# Backside-gas cooling between free-molecular and continuum flow: margin comments on limits and scaling

**The result under comment.** A monatomic gas at pressure $p$ fills a gap of width $d$ between a wafer and its chuck. Both surfaces have accommodation coefficient $\alpha$, with $0<\alpha\le1$. The heat flux $q$ from wafer to chuck passes wholly through the gas, and

$$\Delta T=\frac{q}{h},\qquad \frac1h=\frac1{h_{\rm fm}}+\frac d\kappa,\qquad h_{\rm fm}=\frac{\alpha}{2-\alpha}\,h_1,\qquad h_1=\frac{2k_Bp}{\sqrt{2\pi mk_BT}} .$$

Here $\Delta T=T_w-T_c$ is taken between the wafer's back face and the chuck surface, $T$ is the mean of these two temperatures, $p$ is the normal stress in the gap, $m$ is the molecular mass and $\kappa$ is the gas conductivity. The formula is linear in $\Delta T/T$.

## Comment 1: where the factor $\alpha/(2-\alpha)$ comes from

Molecules crossing a plane are weighted by their normal velocity, so their mean kinetic energy is $2k_BT$, not $\tfrac32k_BT$. The one-way number flux is $J=p/\sqrt{2\pi mk_BT}$, hence $h_1=2k_BJ$.

Let $T_a$ and $T_b$ label the mean energies $2k_BT_a$ and $2k_BT_b$ of the streams leaving the wafer and leaving the chuck. Without collisions in the gap, accommodation at the two surfaces gives

$$T_a=(1-\alpha)T_b+\alpha T_w,\qquad T_b=(1-\alpha)T_a+\alpha T_c .$$

Subtraction yields $T_a-T_b=\alpha\,\Delta T/(2-\alpha)$. Since $q=h_1(T_a-T_b)$, the stated $h_{\rm fm}$ follows.

## Comment 2: why the resistances add

With collisions, $T_a$ and $T_b$ vary across the gap. Two premises close the problem: the local gas temperature is $T_g=(T_a+T_b)/2$, and Fourier's law with constant $\kappa$ holds from surface to surface.

At the wafer, $T_a-T_b=\alpha(T_w-T_b)=q/h_1$. Therefore

$$T_w-T_g=\frac q{h_1}\left(\frac1\alpha-\frac12\right)=\frac{q}{2h_{\rm fm}} .$$

The chuck contributes an equal jump, and the gas between them contributes $qd/\kappa$. The sum is the interpolation formula. All corrections for finite $p$ and $d$ below belong to this two-stream closure.

## Comment 3: what dimensional analysis fixes

Let collisions enter through $\kappa$ alone, and let molecular motion enter through $k_B/m$. In linear response, $h$ then depends on $p,d,\kappa,T,k_B/m$ and $\alpha$. Six dimensional quantities, counting $h$, in four base dimensions leave two groups:

$$\frac{hd}{\kappa}=F(X,\alpha),\qquad X=\frac{pd}{\kappa}\sqrt{\frac{k_B}{mT}} .$$

The closure supplies the function:

$$\frac{hd}{\kappa}=\frac{\Pi}{1+\Pi},\qquad \Pi=\frac{h_{\rm fm}d}{\kappa}=\frac{\alpha}{2-\alpha}\sqrt{\frac2\pi}\,X .$$

Pressure and gap width enter $\Pi$ as the product $pd$, but $h$ itself carries a further factor $1/d$.

## Comment 4: the two regimes and their corrections

Expansion in $\Pi$ and in $1/\Pi$ gives

$$h=h_{\rm fm}(1-\Pi+\dots)\quad(\Pi\ll1),\qquad h=\frac\kappa d\left(1-\frac1\Pi+\dots\right)\quad(\Pi\gg1).$$

Each parameter is varied below with the others fixed.

| Parameter | Small-value limit of $h$ | Large-value limit of $h$ | Crossover, $\Pi=1$ |
|---|---|---|---|
| $p$ | $h_{\rm fm}\propto p$ | $\kappa/d$ | $p^*=p/\Pi$ |
| $d$ | $h_{\rm fm}$ | $\kappa/d$ | $d^*=\kappa/h_{\rm fm}$ |
| $\kappa$ | $\kappa/d$ | $h_{\rm fm}$ | $\kappa^*=h_{\rm fm}d$ |
| $mT$ | $\kappa/d$ | $h_{\rm fm}\propto(mT)^{-1/2}$ | $(mT)^*=\Pi^2mT$ |

Accommodation is bounded, so its two ends need their own expansions. With $B=h_1d/\kappa$,

$$h=\frac{\alpha h_1}{2}\left[1+\frac{\alpha(1-B)}2+\dots\right]\quad(\alpha\to0),$$

$$h=\frac{h_1}{1+B}\left[1-\frac{2(1-\alpha)}{1+B}+\dots\right]\quad(\alpha\to1).$$

The crossover lies at $\alpha^*=2/(1+B)$. It is attainable if $B\ge1$.

## Comment 5: the crossover is not at Knudsen number one

Define the mean free path by $\lambda=(\eta/p)\sqrt{\pi k_BT/(2m)}$, with $\eta$ the viscosity, and use the first-order Chapman–Enskog relation $\kappa=15k_B\eta/(4m)$ for a monatomic gas. With ${\rm Kn}=\lambda/d$, substitution gives

$$\Pi=\frac4{15}\,\frac{\alpha}{2-\alpha}\,\frac1{\rm Kn},\qquad {\rm Kn}^*=\frac4{15}\,\frac{\alpha}{2-\alpha}\le\frac4{15} .$$

Poor accommodation moves the crossover to smaller ${\rm Kn}$, because the surface resistance grows while the gas resistance stays fixed.

## Comment 6: large heat flux

In the free-molecular limit the finite-$\Delta T$ problem can be solved for Maxwell's surface model: a fraction $\alpha$ of the molecules leaves thermalised and the rest reflects specularly. The fractions last thermalised at the wafer are $1/(2-\alpha)$ in the stream leaving the wafer and $(1-\alpha)/(2-\alpha)$ in the returning stream. They add to one.

A flux $J_i$ thermalised at $T_i$ carries normal momentum $\tfrac12J_i\sqrt{2\pi mk_BT_i}$. Summing both streams gives $p=\tfrac12J\sqrt{2\pi mk_B}\,(\sqrt{T_w}+\sqrt{T_c})$, and hence

$$q=\frac{\alpha}{2-\alpha}\,\frac{4k_Bp}{\sqrt{2\pi mk_B}}\left(\sqrt{T_w}-\sqrt{T_c}\right)
=h_{\rm fm}\Delta T\left[1+\frac1{32}\left(\frac{\Delta T}{T}\right)^2+\dots\right].$$

The first-order correction vanishes because $T$ is the mean surface temperature.

## Comment 7: numbers for helium behind a silicon carbide wafer

The model takes a molecular mass of 4.0026 amu, $p=$ 1500 Pa, $d=$ 20 µm, $T=$ 350 K and a high-bias heat load $q=$ 5 W/cm². The accommodation coefficient $\alpha=$ 0.4 and the gas conductivity $\kappa=$ 0.17 W/(m K) are assumed, so the results are the model's. The wafer's conductivity does not enter, since $\Delta T$ refers to its back face.

- The conductances are $h_{\rm fm}=$ 729 W/(m² K) and $\kappa/d=$ 8500 W/(m² K), so $\Pi=$ 0.0858.
- Together they give $h=$ 671 W/(m² K) and $\Delta T=$ 74.5 K. The chuck surface is at 313 K and the wafer's back face at 387 K.
- The crossovers are $p^*=$ 17.5 kPa at the given gap and $d^*=$ 233 µm at the given pressure.
- The Knudsen number is 0.777, against ${\rm Kn}^*=$ 0.0667.
- Here $B=$ 0.343, which is below one. Even full accommodation would leave the surface resistance larger than the gas resistance.
- At these surface temperatures, the quadratic term of Comment 6 raises the free-molecular conductance by 0.14 percent.

A pressure scan at fixed $T$, $q$, $d$, $\alpha$ and $\kappa$ shows the passage between the regimes:

| $p$ (kPa) | $\Pi$ | $h$ (W/(m² K)) | $\Delta T$ (K) |
|---|---|---|---|
| 1.50 | 0.0858 | 671 | 74.5 |
| 5 | 0.286 | 1890 | 26.5 |
| 15 | 0.858 | 3920 | 12.7 |
| 50 | 2.86 | 6300 | 7.94 |

## Comment 8: pressure has a floor to work against

Write $\Delta T_\infty=qd/\kappa$. Then $\Delta T=\Delta T_\infty(1+p^*/p)$, and a target $\Delta T$ requires

$$p=\frac{p^*}{\Delta T/\Delta T_\infty-1},\qquad \Delta T>\Delta T_\infty .$$

In the model $\Delta T_\infty=$ 5.88 K. A target of 40 K, at the same mean temperature, requires 3.02 kPa.

The temperature difference falls nearly as $1/p$ at low pressure and then levels off towards the floor $\Delta T_\infty$; at $p^*=$ 17.5 kPa, where the two limits cross, it is still twice the floor. The curves show $\Delta T$ and its two limits against $p$ on logarithmic axes, with $q=$ 5 W/cm², $d=$ 20 µm, $T=$ 350 K, $\alpha=$ 0.4 and $\kappa=$ 0.17 W/(m K) held fixed.

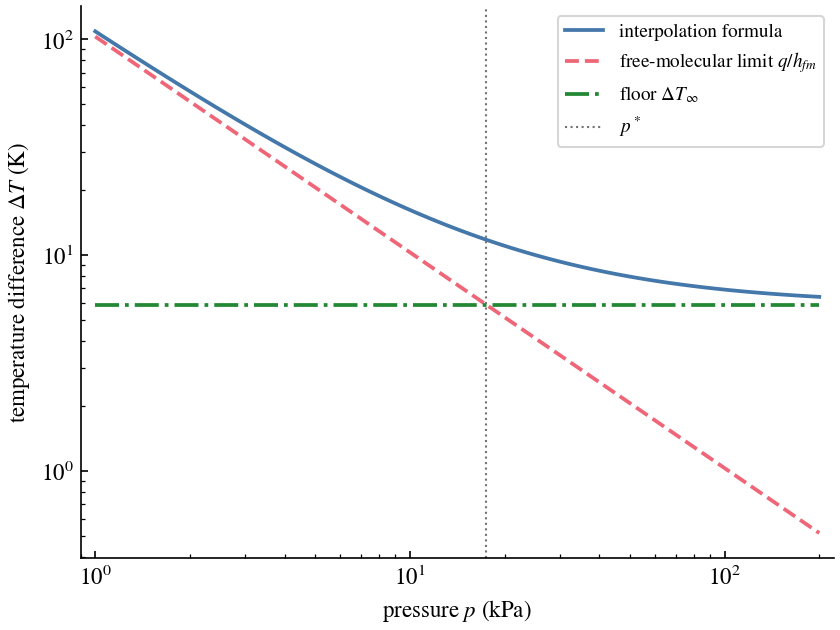

## Comment 9: uniformity scales differently from the mean

Suppose that each spot of the wafer obeys its own balance, without lateral conduction, and hold $q$, $p$ and the $T$ inside $h_1$ fixed. Differentiation gives

$$\delta(\Delta T)=\frac q\kappa\,\delta d-\frac{2q}{\alpha h_1}\,\frac{\delta\alpha}{\alpha} .$$

The gap term contains neither $p$ nor $\alpha$: raising the pressure lowers the mean $\Delta T$ but leaves this nonuniformity unchanged. The accommodation term falls as $1/p$.

In the model, a gap wider by 2 µm heats the wafer locally by 0.588 K. A relative loss of accommodation of 0.1 heats it by 8.57 K to first order.